# How do Rietveld scale factors and reference intensity ratios give weight fractions when the absorption is unknown?

A model powder for a silicide sputtering target contains three crystalline phases, TiSi₂, Si and TiN, and an unknown amount of amorphous material. Corundum (Al₂O₃) is the reference phase. In the table, $M$ is the given mass of one formula unit. The number $Z$ of formula units per cell, the cell volume $V$ and, for one line of each phase, the scattering angle $2\theta$, multiplicity $m$ and structure factor $F$ (in electrons) are assumed round values, so all results belong to these model phases.

| Phase | $M$ (amu) | $Z$ | $V$ (Å³) | $2\theta$ (°) | $m$ | $\lvert F\rvert$ |
|---|---|---|---|---|---|---|
| TiSi₂ | 104.04 | 8 | 340 | 39 | 8 | 180 |
| Si | 28.085 | 8 | 160 | 28 | 8 | 60 |
| TiN | 61.87 | 4 | 76 | 37 | 8 | 45 |
| Al₂O₃ | 101.96 | 6 | 255 | 43 | 12 | 70 |

Two X-ray patterns are taken with the same instrument settings. One is of the original powder. The other is of a blend of this powder with fully crystalline corundum, which makes up a weight fraction $w$ = 0.2 of the blend. The Rietveld scale factor $S$ of a phase is defined through the integrated intensities of its lines,

$$I=S\,m\,LP\,|F|^2,\qquad LP=\frac{1+\cos^2 2\theta}{\sin^2\theta\cos\theta}.\tag{1}$$

The made-up readings, written as pure numbers in one arbitrary intensity unit, are:

| Pattern | TiSi₂ | Si | TiN | Al₂O₃ |
|---|---|---|---|---|
| Original, $S$ | 0.0025 | 0.0055 | 0.0050 | absent |
| Blend, $S'$ | 0.00235 | 0.00517 | 0.00470 | 0.00167 |

I have no attenuation coefficients. How do I find

1. the weight fractions within the crystalline part,
2. the reference intensity ratios $k=I/I_\text{corundum}$ and the fractions that follow from them,
3. the amorphous content,
4. the reason why the scale factors fall by less than the dilution?

---

## Answer

Absorption divides the intensities of all phases in one pattern by the same number, so it cancels from their ratios. To see this, we first derive the intensity of a powder line.

### Premises

- The radiation is monochromatic and unpolarised, and the diffraction is kinematic. $F$ refers to the cell of volume $V$ and includes the Debye–Waller factors.
- The crystallites are numerous and randomly oriented. The multiplicity counts $hkl$ and $\bar h\bar k\bar l$ separately.
- The specimen is flat, infinitely thick and intercepts the whole beam. The incident and diffracted beams both make the angle $\theta$ with its surface.
- The mixture is homogeneous on the scale of the attenuation length, so the rays to and from every phase are attenuated with one linear coefficient $\mu$.

### Intensity of a powder line

In kinematic theory, a crystallite of volume $v$ turned through the Bragg angle in a beam of irradiance $\Phi$ and wavelength $\lambda$ diffracts a power $P$ with

$$\int P\,d\theta=\Phi Qv,\qquad Q=\frac{r_e^2\lambda^3|F|^2}{V^2}\,\frac{1+\cos^22\theta}{2\sin2\theta},$$

where $r_e$ is the classical electron radius.

For random orientations, the fraction of plane normals with a glancing angle in $d\theta$ is $\tfrac12\cos\theta\,d\theta$, and $m$ reflections contribute to the line. At a distance $R$ the diffracted power is spread around a ring of circumference $2\pi R\sin2\theta$, of which the detector accepts a short length $\ell$. With $v$ now the total volume of the phase, the detected power is

$$I=\Phi Qv\,\frac{m\cos\theta}{2}\,\frac{\ell}{2\pi R\sin2\theta}=\frac{\Phi r_e^2\lambda^3\ell}{32\pi R}\,\frac{m\,LP\,|F|^2}{V^2}\,v.\tag{2}$$

Now include absorption. A beam of cross-section $A$ illuminates a surface area $A/\sin\theta$. A ray scattered at depth $z$ travels a distance $2z/\sin\theta$ in the specimen. If phase $a$ fills a fraction $f_a$ of the specimen volume, $v$ in (2) is replaced by

$$v_a=\int_0^\infty \frac{f_aA}{\sin\theta}\,e^{-2\mu z/\sin\theta}\,dz=\frac{f_aA}{2\mu},$$

which is independent of $\theta$.

Let $W_a$ be the weight fraction of the phase in the whole specimen, $\rho_a$ its density and $\rho$ the bulk density of the specimen, pores included. Then

$$f_a=\frac{W_a\rho}{\rho_a},\qquad \mu=\rho\mu_m^*,\qquad \mu_m^*=\sum_i W_i\mu_i^*.$$

The mass attenuation coefficient $\mu_m^*$ of the mixture is the weighted sum over all constituents, the amorphous one included. The bulk density cancels from $f_a/\mu$, leaving

$$I_a=\frac{K_aW_a}{\rho_a\mu_m^*},\qquad K_a=C\left(\frac{m\,LP\,|F|^2}{V^2}\right)_a,\qquad C=\frac{\Phi Ar_e^2\lambda^3\ell}{64\pi R}.\tag{3}$$

The constant $C$ contains no property of the specimen.

### 1. The ZMV relation

Compare (3) with (1). Since $\rho_a=Z_aM_a/V_a$, we have $\rho_aV_a^2=(ZMV)_a$, and

$$S_a=\frac{C\,W_a}{(ZMV)_a\,\mu_m^*}.\tag{4}$$

Thus $S_a(ZMV)_a$ equals $W_a$ times a factor $C/\mu_m^*$ that is common to all phases in the pattern. Let $x=\sum_jW_j$ be the total weight fraction of the crystalline phases in the fit. Dividing by the sum over these phases removes the common factor:

$$\boxed{X_a\equiv\frac{W_a}{x}=\frac{S_a(ZMV)_a}{\sum_jS_j(ZMV)_j}}\tag{5}$$

If the fitted phases make up the whole specimen, $x=1$ and $X_a=W_a$. Here $X_a$ is the fraction within the crystalline part.

For TiSi₂, $ZMV$ = 8 × 104.04 amu × 340 Å³ = 2.830 × 10⁵ amu Å³. For all three phases:

| Phase | $ZMV$ (amu Å³) | $S\,ZMV$ (amu Å³) | $X$ (%) |
|---|---|---|---|
| TiSi₂ | 2.830 × 10⁵ | 707.5 | **70.8** |
| Si | 3.595 × 10⁴ | 197.7 | **19.8** |
| TiN | 1.881 × 10⁴ | 94.0 | **9.4** |

The denominator of (5) is 999.2 amu Å³. The silicide has the smallest scale factor and yet the largest weight fraction, because of its large $ZMV$.

### 2. Reference intensity ratios

Define $k_a$ as the ratio of the chosen line of phase $a$ to the chosen line of corundum (index $c$) in a 1:1 mixture by weight. In (3), the equal weight fractions, $C$ and $\mu_m^*$ all cancel:

$$k_a=\frac{K_a/\rho_a}{K_c/\rho_c}=\frac{b_a}{b_c},\qquad b=\frac{m\,LP\,|F|^2}{V^2\rho_\text{phase}}=\frac{m\,LP\,|F|^2}{ZMV}.$$

In any other mixture, (3) gives $I_a/k_a=Cb_cW_a/\mu_m^*$. The factor multiplying $W_a$ is again common to all phases, whether or not the mixture contains corundum. Therefore

$$\boxed{X_a=\frac{I_a/k_a}{\sum_j I_j/k_j}}\tag{6}$$

The model corundum has $ZMV$ = 1.560 × 10⁵ amu Å³ and $LP$ = 12.28, so $b_c$ = 4.63 amu⁻¹ Å⁻³. With the line intensities of the original powder from (1):

| Phase | $LP$ | $b$ (amu⁻¹ Å⁻³) | $k$ | $I$ | $I/k$ | $X$ (%) |
|---|---|---|---|---|---|---|
| TiSi₂ | 15.27 | 14.0 | **3.02** | 9895 | 3270 | 70.8 |
| Si | 31.34 | 25.1 | **5.42** | 4964 | 915 | 19.8 |
| TiN | 17.15 | 14.8 | **3.19** | 1389 | 435 | 9.4 |

The fractions agree with part 1 because (1) implies $I_a/k_a=b_c\,S_a(ZMV)_a$, which turns (6) into (5).

### 3. Amorphous content

Equations (5) and (6) leave $x$ undetermined, and the known addition of corundum fixes it. In the blend, the three original phases together have the weight fraction $(1-w)x$ and corundum has $w$. Applying (4) to this pattern gives

$$\frac{\sum_{j\ne c}S'_j(ZMV)_j}{S'_c(ZMV)_c}=\frac{(1-w)x}{w},\qquad\text{so}\qquad x=\frac{w}{1-w}\,\frac{\sum_{j\ne c}S'_j(ZMV)_j}{S'_c(ZMV)_c}.$$

Inserting the readings,

$x$ = 0.25 × (939.3 amu Å³)/(260.5 amu Å³) = 0.901.

The amorphous fraction of the original powder is $1-x$ = **9.9 %**. The fractions $W_a=xX_a$ of the whole original powder are **63.8 % TiSi₂, 17.8 % Si and 8.5 % TiN**.

### 4. Why the scale factors fall by less than the dilution

Blending multiplies each original $W_a$ by $1-w$. It also changes the mass attenuation coefficient to $\mu_b^*=(1-w)\mu_m^*+w\mu_c^*$. With $C$ unchanged, (4) gives

$$\frac{S'_a}{S_a}=(1-w)\,\frac{\mu_m^*}{\mu_b^*}.$$

The readings give $S'_a/S_a$ = 0.94 for each of the three phases, while $1-w$ = 0.80. Hence $\mu_b^*/\mu_m^*$ = 0.851, and

$$\frac{\mu_c^*}{\mu_m^*}=\frac1w\left(\frac{\mu_b^*}{\mu_m^*}-(1-w)\right)$$

comes to 0.255. The model corundum absorbs less per unit mass than the original powder. The beam therefore samples a larger mass of the blend, which offsets part of the dilution. This gain is the same for all three phases, so their proportions from (5) are the same in both patterns.

The curve of $S'_a/S_a$ against $w$ bows above the straight dilution line $1-w$ when $\mu_c^*/\mu_m^*$ is held at 0.255, the value fixed by the readings at $w$ = 0.2. The scale factors would follow that line only if the standard and the powder had the same mass attenuation coefficient. A standard that absorbs more strongly, drawn for $\mu_c^*=3\mu_m^*$, would make them fall by more than the dilution.

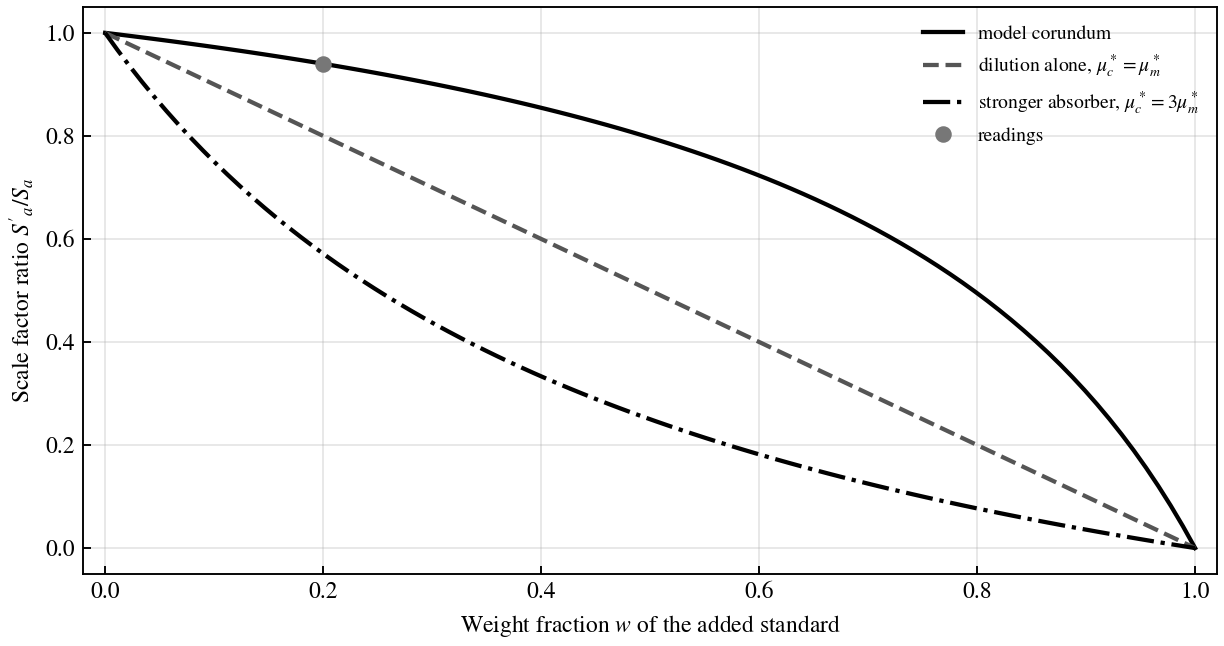

